# Shear on surface cracks and the biaxial to uniaxial strength ratio

## 1. Premises

1. The polished face of a die is in plane stress. The principal stresses $\sigma_1\ge\sigma_2\ge0$ are proportional to the load. Elasticity and fracture resistance are isotropic.
2. The flaws are planar cracks perpendicular to this face. They do not interact, and each feels the local surface stress uniformly over its depth. The die edges carry no flaws.
3. Each crack has a strength $\sigma_c$, the stress that starts it when applied normal to its plane. The cracks are Poisson distributed. The mean number per unit area with $\sigma_c<\sigma$ is $(\sigma/\sigma_*)^m/A_*$, where $\sigma_*$ and $A_*$ are a reference stress and a reference area. We take the Weibull modulus $m\ge4$.
4. The angle $\theta$ between the crack normal and the $\sigma_1$ axis is uniformly distributed and independent of $\sigma_c$.
5. The first crack to start breaks the die.
6. **The assumption examined here:** a crack starts when the normal stress on it reaches $\sigma_c$, whatever the shear stress.

Rotating the stress tensor gives the normal and shear stress on the crack plane:

$$\sigma_n=\sigma_1\cos^2\theta+\sigma_2\sin^2\theta,\qquad \tau=(\sigma_1-\sigma_2)\sin\theta\cos\theta .$$

By premise 1, $\sigma_n\ge0$, so no crack is pressed shut. Both $\sigma_n$ and $\tau^2$ are symmetric about $\theta=0$ and $\theta=\pi/2$. The orientation average is therefore $\langle g\rangle=(2/\pi)\int_0^{\pi/2}g\,d\theta$.

## 2. Where the assumption enters

Write a general starting condition as $\sigma_e\ge\sigma_c$, with an effective stress $\sigma_e(\sigma_n,\tau)$ proportional to the load. The number of cracks that meet it is Poisson distributed, with mean $H$. The die survives if that number is zero, so the failure probability $P_f$ is

$$P_f=1-e^{-H},\qquad H=\frac1{A_*}\int\Big\langle\Big(\frac{\sigma_e}{\sigma_*}\Big)^m\Big\rangle\,dA. \tag{1}$$

Equal probability means equal $H$. Compare two uniformly stressed faces of equal area.

- **Equibiaxial**, $\sigma_1=\sigma_2=s$. Every crack has $\sigma_n=s$ and $\tau=0$. By the definition of $\sigma_c$, $\sigma_e=s$.
- **Uniaxial**, $\sigma_1=s$ and $\sigma_2=0$. Here $\sigma_n=s\cos^2\theta$ and $\tau=s\sin\theta\cos\theta$. Define $I_u=\langle(\sigma_e/s)^m\rangle$.

Equating the two values of $H$ gives $s_{\rm biax}^m=I_u\,s_{\rm uni}^m$, or

$$R\equiv\frac{s_{\rm biax}}{s_{\rm uni}}=I_u^{1/m}. \tag{2}$$

Premise 6 has not been used so far. It enters now, as $\sigma_e=\sigma_n$, and turns $I_u$ into a beta integral:

$$J(m)\equiv\langle\cos^{2m}\theta\rangle=\frac{\Gamma(m+\frac12)}{\sqrt\pi\,\Gamma(m+1)},\qquad R_0=J(m)^{1/m}. \tag{3}$$

The equibiaxial state puts no shear on any crack. Dropping premise 6 therefore leaves $s_{\rm biax}$ unchanged, and the whole change in $R$ comes from $s_{\rm uni}$.

## 3. A criterion that includes shear

Model each flaw as a long crack of depth $d$ whose front runs parallel to the face. The stress $\sigma_n$ opens it (mode I). The stress $\tau$ acts along the front (mode III). The stress intensity factors are

$$K_{\rm I}=Y\sigma_n\sqrt{\pi d},\qquad K_{\rm III}=\tau\sqrt{\pi d}.$$

$Y$ is the mode I geometry factor. The mode III factor is 1 because, in antiplane shear, the free face is a mirror plane of an internal crack of width $2d$.

With Young's modulus $E$ and Poisson's ratio $\nu$, Irwin's relations give the energy release rates for advance in the crack plane, with plane strain in mode I:

$$G_{\rm I}=\frac{1-\nu^2}{E}K_{\rm I}^2,\qquad G_{\rm III}=\frac{1+\nu}{E}K_{\rm III}^2 .$$

Replace premise 6 by the condition $G_{\rm I}+\lambda G_{\rm III}\ge G_c$, where $G_c$ is the mode I fracture energy. The weight $\lambda=0$ restores premise 6, and $\lambda=1$ counts all the released energy. Dividing by $(1-\nu^2)Y^2\pi d/E$ gives $\sigma_e\ge\sigma_c$, with

$$\sigma_e^2=\sigma_n^2+\beta\tau^2,\qquad \beta=\frac{\lambda}{(1-\nu)Y^2},\qquad \sigma_c^2=\frac{EG_c}{(1-\nu^2)Y^2\pi d}. \tag{4}$$

The shear sensitivity $\beta$ does not depend on $d$, and $\sigma_c$ does not depend on $\lambda$. The flaw population of premise 3 is thus unchanged, and (1) and (2) hold with the new $\sigma_e$.

## 4. The first correction

### Any stress field

Expand the integrand of (1) in $\beta$:

$$\sigma_e^m=\sigma_n^m+\frac m2\,\beta\,\sigma_n^{m-2}\tau^2+\frac{m(m-2)}8\,\beta^2\sigma_n^{m-4}\tau^4+\dots \tag{5}$$

For $m\ge4$ the second derivative with respect to $\beta$ is bounded, even where $\sigma_n=0$. The terms shown may therefore be integrated one by one. To first order,

$$H(\beta)=H(0)\Big[1+\frac m2\,\beta T+O(\beta^2)\Big],\qquad T=\frac{\int\langle\sigma_n^{m-2}\tau^2\rangle\,dA}{\int\langle\sigma_n^m\rangle\,dA}. \tag{6}$$

$T$ is the mean of $(\tau/\sigma_n)^2$, with each position and orientation weighted by its contribution to $H(0)$.

$H$ is proportional to the $m$th power of the load. At fixed $P_f$ the strength $s$ therefore shifts by

$$\ln\frac{s(\beta)}{s(0)}=-\frac{\beta T}2+O(\beta^2). \tag{7}$$

### Uniaxial stress

Here $\tau/\sigma_n=\tan\theta$. From (3), $J(m-1)=J(m)\,2m/(2m-1)$, so

$$T_u=\frac{\langle\cos^{2m-2}\theta\,\sin^2\theta\rangle}{J(m)}=\frac{J(m-1)-J(m)}{J(m)}=\frac1{2m-1}.$$

For equibiaxial stress $T=0$. Applying (7) to both strengths gives the corrected ratio:

$$\boxed{\;R=\left[\frac{\Gamma(m+\frac12)}{\sqrt\pi\,\Gamma(m+1)}\right]^{1/m}\left[1+\frac{\beta}{2(2m-1)}+O(\beta^2)\right]\;} \tag{8}$$

- The correction is positive. Shear adds to the driving force on inclined cracks and lowers the uniaxial strength.
- It decreases with $m$. The weight $\cos^{2m}\theta$ gathers near $\theta=0$, where the shear vanishes.

### The next term

Using the recurrence for $J$ twice gives

$$\langle\cos^{2m-4}\theta\,\sin^4\theta\rangle=J(m-2)-2J(m-1)+J(m)=\frac{3J(m)}{(2m-1)(2m-3)}.$$

Insert this in (5), take the logarithm and divide by $m$. The logarithmic shift $\Delta\equiv\ln(R/R_0)$ is then $\Delta_1+\Delta_2+\dots$, with

$$\Delta_1=\frac{\beta}{2(2m-1)},\qquad \Delta_2=\frac{2m^2-6m+3}{4(2m-1)^2(2m-3)}\,\beta^2. \tag{9}$$

## 5. All orders in the shear sensitivity

Put $u=\sin^2\theta$. Under uniaxial stress, (4) becomes

$$(\sigma_e/s)^2=(1-u)\,[1-(1-\beta)u].$$

The orientation average is Euler's integral for the hypergeometric function:

$$I_u(\beta)=\frac1\pi\int_0^1u^{-1/2}(1-u)^{(m-1)/2}[1-(1-\beta)u]^{m/2}\,du=J\!\left(\tfrac m2\right)\,{}_2F_1\!\left(-\tfrac m2,\tfrac12;\tfrac m2+1;1-\beta\right). \tag{10}$$

The full shift is $\Delta=m^{-1}\ln[I_u(\beta)/J(m)]$. For $\beta=1$, $\sigma_e=s\cos\theta$ and $I_u=J(m/2)$.

**Bounds.** The effective stress grows with $\beta$, so $R\ge R_0$. Also,

$$1-(\sigma_e/s)^2=u\,[(2-\beta)-(1-\beta)u].$$

The bracket is linear in $u$ and runs from $2-\beta$ at $u=0$ to 1 at $u=1$. For $0\le\beta\le2$ it is positive at every inclined orientation, and so

$$R_0\le R<1 .$$

In this range shear narrows the gap between the two strengths, and the biaxial strength remains the lower one.

**Large modulus.** For $\beta<2$ the integrand peaks at $\theta=0$, where $(\sigma_e/s)^m\simeq\exp[-m(2-\beta)\theta^2/2]$. Laplace's method gives, as $m\to\infty$,

$$I_u\simeq\big[\pi m(1-\beta/2)\big]^{-1/2},\qquad \Delta\simeq-\frac{\ln(1-\beta/2)}{2m},\qquad \frac{\Delta}{|\ln R_0|}\simeq-\frac{\ln(1-\beta/2)}{\ln(\pi m)}. \tag{11}$$

The shift falls as $1/m$. As a share of the gap $|\ln R_0|$ that it corrects, it falls as $1/\ln(\pi m)$.

The ratio $R_0$ of premise 6 is compared in the figure with the full ratio $R$ from (2) and (10) for $\beta=1$ and $\beta=2$, as functions of the modulus $m$ under uniform stress. Shear raises the ratio most at small $m$, but even at $\beta=2$ the biaxial strength remains the lower one. For $\beta=1$ the first-order result (8) lies slightly below the full curve and accounts for most of the shift.

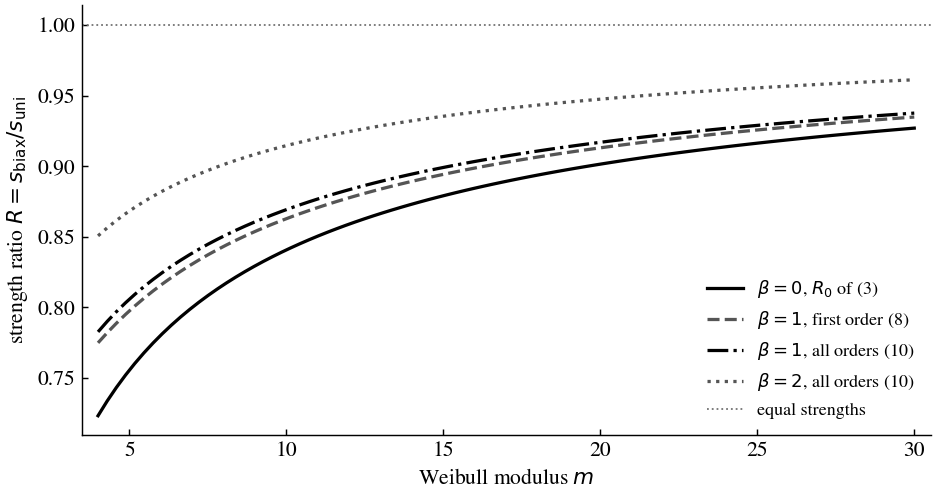

## 6. The area correction in the two tests

Neither test stresses the face uniformly. The ball-on-ring field also contains shear away from the centre, so premise 6 enters a second time, through the effective area.

### Four-point bending

Treat the die as a beam in uniaxial stress, with width $w$, inner span $L_i$ and outer span $L_o$. The stress is $\sigma_4$ over the inner span and falls linearly to zero at the outer supports. Equation (1) gives

$$H_4=\frac{A_4}{A_*}\,I_u(\beta)\Big(\frac{\sigma_4}{\sigma_*}\Big)^m,\qquad A_4=w\Big[L_i+\frac{L_o-L_i}{m+1}\Big]. \tag{12}$$

The effective area $A_4$ does not depend on $\beta$.

### Ball-on-ring

Treat the die as a linear Kirchhoff plate of thickness $t$, circular and simply supported at the ring radius $a$. The ball spreads its load $P$ uniformly over a circle of fixed radius $b$. Put $\rho=r/b$ and $\eta=a/b$.

The radial and hoop stresses on the tensile face are $\sigma_{r,\phi}=(3P/2\pi t^2)\,f_{r,\phi}$. With a prime for $d/d\rho$, moment balance and compatibility of the curvatures read

$$(\rho f_r)'-f_\phi=-2\min(\rho^2,1),\qquad [\rho(f_\phi-\nu f_r)]'=f_r-\nu f_\phi .$$

We need the solution that is regular at the centre, is continuous at $\rho=1$ and has $f_r(\eta)=0$. Its central value is

$$f_0=(1+\nu)\ln\eta+1-\frac{1-\nu}{4\eta^2}.$$

For $\rho\le1$,

$$f_r=f_0-\frac{3+\nu}4\rho^2,\qquad f_\phi=f_0-\frac{1+3\nu}4\rho^2 .$$

For $1\le\rho\le\eta$,

$$f_r=(1+\nu)\ln\frac\eta\rho+\frac{1-\nu}4\Big(\frac1{\rho^2}-\frac1{\eta^2}\Big),\qquad f_\phi=(1+\nu)\ln\frac\eta\rho+(1-\nu)\Big[1-\frac14\Big(\frac1{\rho^2}+\frac1{\eta^2}\Big)\Big].$$

Since $f_\phi\ge f_r\ge0$, premise 1 holds with $\sigma_1=\sigma_\phi$ and $\sigma_2=\sigma_r$. Let $\sigma_B$ be the central stress. Then

$$H_B=\frac{A_B(\beta)}{A_*}\Big(\frac{\sigma_B}{\sigma_*}\Big)^m,\qquad A_B(\beta)=2\pi b^2\int_0^\eta\Big\langle\Big(\frac{\sigma_e}{\sigma_B}\Big)^m\Big\rangle\rho\,d\rho . \tag{13}$$

$A_B$ is the area that gives the same $H$ under a uniform equibiaxial stress $\sigma_B$. It depends on neither $P$ nor $t$.

### The comparison

At equal failure probability, (12) and (13) give the ratio of peak stresses:

$$\frac{\sigma_B}{\sigma_4}=R(\beta)\Big[\frac{A_4}{A_B(\beta)}\Big]^{1/m}. \tag{14}$$

An area correction based on premise 6 divides this by $[A_4/A_B(0)]^{1/m}$. It yields the apparent ratio

$$R_{\rm app}=R(\beta)\Big[\frac{A_B(0)}{A_B(\beta)}\Big]^{1/m}.$$

Let $T_B$ be the value of $T$ in (6) for the plate field. The net shift is

$$\Delta_{\rm net}\equiv\ln\frac{R_{\rm app}}{R_0}=\frac\beta2\Big[\frac1{2m-1}-T_B\Big]+O(\beta^2). \tag{15}$$

Shear in the plate thus offsets part of the correction in (8).

## 7. Size of the correction for a model silicon die

### Parameters

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The isotropic model die is given their Voigt averages for the bulk modulus $B$ and the shear modulus $\mu$:

$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$

This gives $\nu$ = 0.218. We assume $Y$ = 1.12 and $\lambda$ = 1, so that $\beta$ = 1.02 by (4). This lies in the range $\beta<2$ of section 5. We assume a modulus $m$ = 10, with assumed values of 5 and 20 for comparison. The results below rest on these assumptions and belong to the model.

### Uniform stress

The table uses (3), (9) and (10). Logarithmic shifts are given in percent.

| $m$ | $R_0$ | $R$ | $\Delta_1$ (%) | $\Delta_1+\Delta_2$ (%) | $\Delta$ (%) | $\Delta/\lvert\ln R_0\rvert$ |
|---|---|---|---|---|---|---|
| 5 | 0.755 | 0.807 | 5.66 | 6.71 | 6.57 | 0.23 |
| 10 | 0.841 | 0.870 | 2.68 | 3.29 | 3.42 | 0.20 |
| 20 | 0.901 | 0.917 | 1.31 | 1.62 | 1.75 | 0.17 |

In each row the first-order term underestimates the full shift. At $m$ = 10 it supplies 78 % of it, and the first two terms supply 96 %.

### The two fixtures

Take $w$ = 8 mm, $L_i$ = 8 mm, $L_o$ = 16 mm and $a$ = 3 mm, with an assumed contact radius $b$ = 0.15 mm. For $m$ = 10, equations (12) and (13) give

- $A_4$ = 69.8 mm²,
- $A_B(0)$ = 0.0653 mm²,
- $A_B(\beta)$ = 0.0659 mm², an increase of 0.94 %.

The area factor $[A_4/A_B(0)]^{1/m}$ is 2.01. By (14), shear raises the ratio of peak stresses from 1.69 to 1.75.

The plate field has $T_B$ = 0.0018, less than a tenth of $T_u$ = 0.0526. The correction therefore comes mainly from the four-point test. The first-order term of (15) is 2.59 %, and the full integrals give $\Delta_{\rm net}$ = 3.33 %.

### Consequences

- The area-corrected ratio rises from $R_0$ = 0.841 to $R_{\rm app}$ = 0.869. Shear removes about a fifth of the logarithmic gap between the two strengths.
- Suppose $\sigma_*$ is fitted to ball-on-ring data under premise 6, with $m$ known, and is then used to predict the four-point strength. The prediction is too high by the factor $e^{\Delta_{\rm net}}$ = 1.034.
- At a fixed four-point stress, the same fit underestimates $H_4$ by the factor $e^{m\Delta_{\rm net}}$ = 1.39. Since $P_f\simeq H$ for $H\ll1$, a strength error of 3.4 % corresponds to a failure probability in the low-stress tail that is 39 % above the predicted one.